# Free-carrier ceiling on pair generation

**Result.** In a uniform layer of thickness $d$, interband absorption (coefficient $\alpha_b$) competes with free-carrier absorption (coefficient $\alpha_{fc}$). With one pair per interband event and none per free-carrier event, one pass generates

$$P=\frac{\alpha_b}{\alpha_b+\alpha_{fc}}\left[1-e^{-(\alpha_b+\alpha_{fc})d}\right]<\frac{\alpha_b}{\alpha_b+\alpha_{fc}}$$

pairs per entering photon. The bound holds for every finite thickness.

## Premises and conventions

- Light travels along $z$, from the front face $z=0$ to the back face $z=d$. An entering photon is one that has passed the front face. Photons reaching $z=d$ leave the count.
- $F(z)$ is the number of photons per area that cross depth $z$ during a counted slice of the pulse. The photons have one wavelength.
- The coefficients describe attenuation of photon number, not of field amplitude. They are uniform in depth, constant during the slice and independent of intensity, with $\alpha_b>0$ and $\alpha_{fc}>0$.
- The two processes add: $\alpha=\alpha_b+\alpha_{fc}$. Scattering, two-photon absorption and stimulated emission are omitted.
- Each interband event creates one electron–hole pair. A free-carrier event moves an existing carrier to higher energy and creates no pair.
- $P$ counts generated pairs, not collected charge.

## Step 1: photon balance

Between $z$ and $z+dz$, the two processes remove $\alpha_bF\,dz$ and $\alpha_{fc}F\,dz$ photons per area. Hence

$$\frac{dF}{dz}=-(\alpha_b+\alpha_{fc})F=-\alpha F .$$

Multiplication by $e^{\alpha z}$ gives $d(Fe^{\alpha z})/dz=0$, so

$$F(z)=F(0)\,e^{-\alpha z}.$$

Both processes deplete the beam, so the exponent contains the sum of the coefficients.

## Step 2: pair count

Only the interband part of the absorption creates pairs. Per area, the slab $dz$ contributes $\alpha_bF(z)\,dz$ pairs. Summing over depth and dividing by $F(0)$:

$$P=\int_0^d\alpha_b e^{-\alpha z}\,dz=B\left(1-e^{-\alpha d}\right),\qquad B=\frac{\alpha_b}{\alpha}.$$

The same integral with $\alpha_{fc}$ in front gives the photons lost to free carriers:

$$P_{fc}=(1-B)\left(1-e^{-\alpha d}\right).$$

The transmitted fraction is $e^{-\alpha d}$. The three fractions sum to 1, as photon conservation requires.

## Step 3: the ceiling

For finite $d>0$, $0<e^{-\alpha d}<1$. Therefore $P<B$. As $d\to\infty$, $P\to B$, so no smaller number bounds $P$ at all thicknesses.

The two factors have separate meanings:

- $1-e^{-\alpha d}$ is the probability that an entering photon is absorbed. Thickness acts here.
- $B$ is the probability that an absorbed photon makes a pair. Thickness does not enter.

A chosen fraction $f$ of the ceiling, $0<f<1$, requires $1-e^{-\alpha d}=f$, hence

$$d_f=-\frac{\ln(1-f)}{\alpha}.$$

**Role of the zero-yield premise.** Suppose instead that each free-carrier event led to $\gamma\ge0$ pairs on average. The integrand would become $(\alpha_b+\gamma\alpha_{fc})e^{-\alpha z}$, and the ceiling would be $B+\gamma(1-B)$. With unit interband yield, the ceiling equals $B$ only if $\gamma=0$.

## Step 4: cost of the injected carriers

Hold $\alpha_b$ and $d$ fixed. Differentiation under the integral gives

$$\frac{\partial P}{\partial\alpha_{fc}}=-\alpha_b\int_0^d z\,e^{-\alpha z}\,dz<0 .$$

Free carriers therefore lower $P$ at every thickness. Without them, $P_0=1-e^{-\alpha_bd}$, and

$$\frac{P}{P_0}=B\,\frac{1-e^{-\alpha d}}{1-e^{-\alpha_bd}} .$$

Since $\alpha>\alpha_b$, the last fraction exceeds 1. Together with the negative derivative this gives

$$B<\frac{P}{P_0}<1 .$$

The limits show where each end is approached:

- Thin layer: $P=\alpha_bd-\tfrac12\alpha_b\alpha d^2+O(d^3)$. Free carriers first enter at order $d^2$, and $P/P_0\to1$ as $d\to0$.
- Thick layer: $P/P_0\to B$ as $d\to\infty$.

## Step 5: reflecting faces

Let both faces reflect a fraction $r$ of the photons arriving from inside, $0\le r<1$. Add photon numbers, without interference. Each further pass starts with $re^{-\alpha d}$ times the photons of the pass before. The geometric series gives

$$P_r=P\sum_{j=0}^{\infty}\left(re^{-\alpha d}\right)^j
=B\,\frac{1-e^{-\alpha d}}{1-re^{-\alpha d}}<B .$$

The inequality follows from $r<1$. Reflection raises the absorbed fraction and leaves the ceiling unchanged.

## Step 6: dependence on concentration

Let electrons and holes be injected in equal concentrations $N$, and omit carriers from doping. With cross-sections $\sigma_n$ and $\sigma_p$,

$$\alpha_{fc}=\sigma_nN+\sigma_pN=\sigma N,\qquad \sigma=\sigma_n+\sigma_p .$$

If $\alpha_b$ does not depend on $N$,

$$B=\frac{1}{1+N/N_{1/2}},\qquad N_{1/2}=\frac{\alpha_b}{\sigma}.$$

At $N=N_{1/2}$ half of the absorbed photons make pairs.

**Carriers added by the slice itself.** Relax the premise of constant $\alpha_{fc}$. Let $N$ be the concentration at the start of the slice, and omit recombination and transport during it. No depth receives more than $F(0)$ photons per area, so the added concentration is at most $\alpha_bF(0)$. For a varying coefficient,

$$P=\int_0^d\alpha_b\exp\left[-\int_0^z\left(\alpha_b+\alpha_{fc}(z')\right)dz'\right]dz$$

for photons entering at a given time. Raising $\alpha_{fc}$ anywhere cannot raise this integrand. The average over the slice therefore lies between the constant-coefficient values of $P$ at $N+\alpha_bF(0)$ and at $N$.

## Numerical illustration

**Inputs.** A model silicon detector layer, 300 µm thick, is lit at a vacuum wavelength of 1064 nm. It holds 10¹⁸ cm$^{-3}$ injected electrons and as many holes. The counted slice brings 10¹⁵ photons per cm$^2$ into the layer. Two parameters are assumed: $\alpha_b=$ 10 cm$^{-1}$ and $\sigma=$ 5 × 10⁻¹⁸ cm$^2$. The results below are those of this model.

**Energy check.** The photon energy is $hc/\lambda=$ 1.165 eV. The band gap of silicon at 300 K is 1.12 eV (compiled value, Wing 2021), taken here as unchanged by injection. The photon energy covers one gap but not two, consistent with one pair per interband event. The photon energy absorbed in a free-carrier event also exceeds one gap energy. Energy conservation alone therefore does not enforce $\gamma=0$; it remains a premise.

**Coefficients and ceiling.**

$\alpha_{fc}=\sigma N=$ 5 cm$^{-1}$

$\alpha=\alpha_b+\alpha_{fc}=$ 15 cm$^{-1}$

$B=\alpha_b/\alpha=$ 0.667

**One pass.** The entering photons divide as follows.

| Fate | Expression | Fraction |
|---|---|---|
| Makes a pair | $B(1-e^{-\alpha d})$ | 0.242 |
| Absorbed by a free carrier | $(1-B)(1-e^{-\alpha d})$ | 0.121 |
| Reaches the back face | $e^{-\alpha d}$ | 0.638 |

**Comparison without injection.** For the same $\alpha_b$, $P_0=$ 0.259, so $P/P_0=$ 0.932. This ratio lies between $B$ and 1, as Step 4 requires.

The injected layer falls further behind the layer without injection as thickness grows: the curves show the one-pass yields $P$ and $P_0$ against $d$, with $\alpha_b=$ 10 cm$^{-1}$ for both and $\alpha_{fc}=$ 5 cm$^{-1}$ for the injected layer. At the model thickness of 300 µm the two are still close. In thicker layers $P$ levels off below the ceiling $B$, while $P_0$ rises past it.

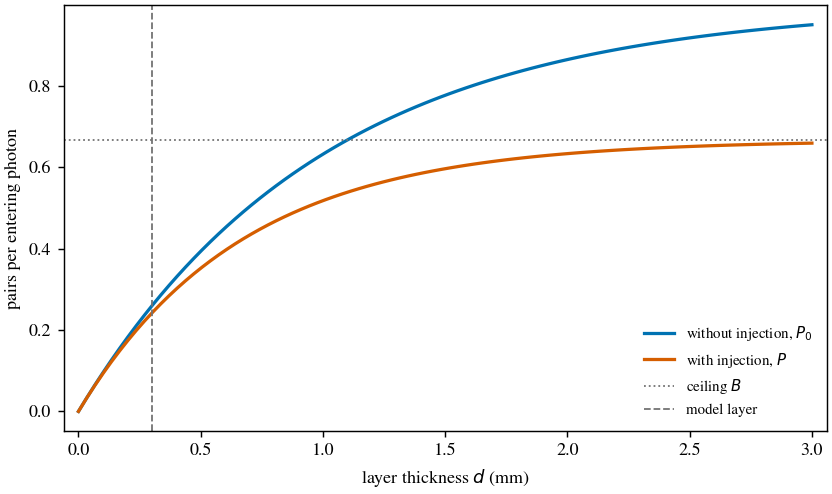

**Thickness needed.** To reach the fraction $f=$ 0.95 of the ceiling, the layer must be $d_f=$ 2.00 mm thick. It then generates $fB=$ 0.633 pairs per entering photon.

**Carriers added during the slice.** Their concentration is at most $\alpha_bF(0)=$ 1.00 × 10¹⁶ cm$^{-3}$. The slice-averaged yield therefore lies between 0.24141 and 0.24158.

The layer generates 0.242 pairs per entering photon in one pass. At this carrier concentration, no thickness raises that number to the ceiling of 0.667.